Notes: twenty free-space modes into one silicon waveguide

The problem. A turbulence-distorted beam reaches a chip coupler spread over N = 20 orthogonal modes. Mode 1 is the undistorted beam. The waveguide carries one guided mode, and I count polarisation as part of the mode label. I made up the readings below for this exercise and rounded them as data are. The incident power is P = 1.000 mW in every run.

Run A, undistorted beam: M_A = 0.618 ± 0.004 mW in the guide
Run B, power spread equally and incoherently over all N modes: M_B = 0.0418 ± 0.0004 mW
Run C, turbulent beam: M_C = 0.216 ± 0.003 mW

The ± values are independent standard uncertainties, rounding included. All three readings also share one unknown calibration factor g, with mean 1 and standard uncertainty u_g = 0.02. I want the coupler's efficiency η₁ for mode 1, its summed efficiency S over all N modes, and the scrambled fraction p of the turbulent beam.

The sum rule first. I take a passive linear coupler that stays fixed while the beam fluctuates, with light at one frequency and no other input. With amplitudes aₖ normalised so that |aₖ|² is power, the guided amplitude is

b = Σ tₖaₖ, with ηₖ = |tₖ|² and S = Σ ηₖ.

Passivity demands |b|² ≤ Σ|aₖ|² for every input. I choose aₖ = tₖ* (in units of √power). Then b = S and the incident power is S, so S² ≤ S, which gives

S ≤ 1.

In run B each mode carries P/N and the relative phases are random, so the cross terms average to zero. The mean guided power is PS/N, and the efficiency is at most 1/N = 0.0500.

The beam model. For run C I assume that a fraction 1 − p of the power stays in mode 1 and a fraction p is spread equally over all N modes, mode 1 included, with no coherence between modes:

⟨aⱼaₖ*⟩ = P[(1 − p)δⱼ₁δₖ₁ + pδⱼₖ/N].

The guided efficiency is then

E = (1 − p)η₁ + pS/N.

Run A is p = 0 and run B is p = 1.

Inversion. Setting g to its mean, I get

η₁ = M_A/P = 0.618
S = N·M_B/P = 0.836
p = (M_A − M_C)/(M_A − M_B) = 0.6977

How the errors carry through. I write each reading as g times the true guided power plus an independent error ε, and keep first order in ε and δg = g − 1. For the coupler,

δη₁ = η₁δg + ε_A/P
δS = Sδg + Nε_B/P.

Squaring and averaging gives

u²(η₁) = η₁²u_g² + u_A²/P²
u²(S) = S²u_g² + N²u_B²/P²
cov(η₁, S) = η₁S·u_g².

So u(η₁) = 0.013 and u(S) = 0.019. My S lies more than five standard uncertainties below 1, so the data respect the sum rule.

The covariance matters when I ask what the other N − 1 modes contribute together. Their sum is S − η₁ = 0.218, with

u²(S − η₁) = (S − η₁)²u_g² + (N²u_B² + u_A²)/P².

This gives 0.010. Had I dropped the covariance, I would have written 0.023, because the shared calibration error partly cancels in the difference.

For p, a common factor g cancels between numerator and denominator. With D = M_A − M_B, differentiating the ratio leaves

δp = [(1 − p)ε_A + pε_B − ε_C]/D
u²(p) = [(1 − p)²u_A² + p²u_B² + u_C²]/D².

Hence u(p) = 0.0056. Run C supplies 85% of this variance, so it is the run I would repeat first to sharpen p.

What the inferred p allows. Since η₁ ≤ S ≤ 1, any fixed passive coupler facing this modelled beam obeys

E ≤ E_max = 1 − p + p/N.

Equality holds for η₁ = S = 1: a coupler that takes all of mode 1 and nothing from the others. The error follows from the slope in p:

u(E_max) = (1 − 1/N)u(p).

Numerically E_max = 0.3372 ± 0.0054, against the measured M_C/P = 0.216. A better fixed coupler could close that gap. The bound does not cover a coupler that follows the fluctuating field, or one that feeds more than one guided mode.

The plot below shows the bound and this coupler's modelled efficiency against p, with N = 20, η₁ = 0.618 and S = 0.836 held fixed. The measured efficiency meets the coupler's line at the inferred p, where the bound still lies clearly above it. The gap between the two lines shrinks as p grows, so a better fixed coupler has less to gain when the beam is more scrambled.

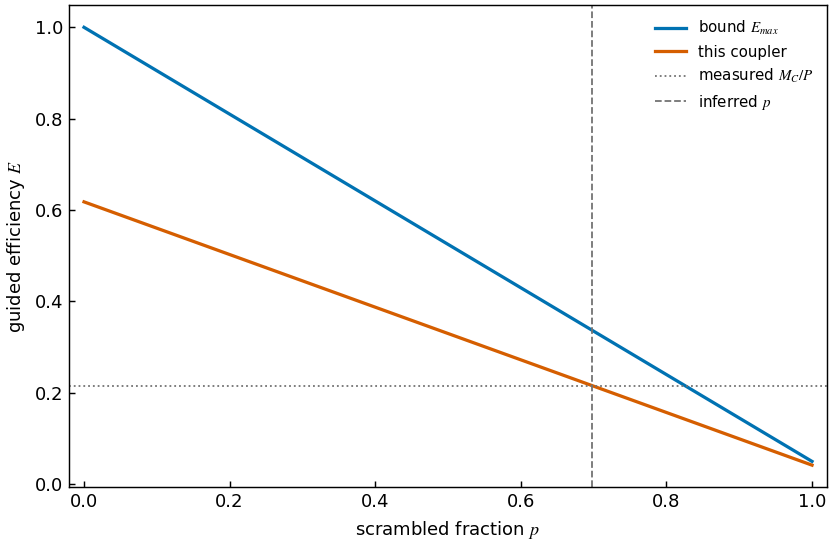

Answer, with standard uncertainties:

η₁ = 0.618 ± 0.013
S = 0.836 ± 0.019
p = 0.6977 ± 0.0056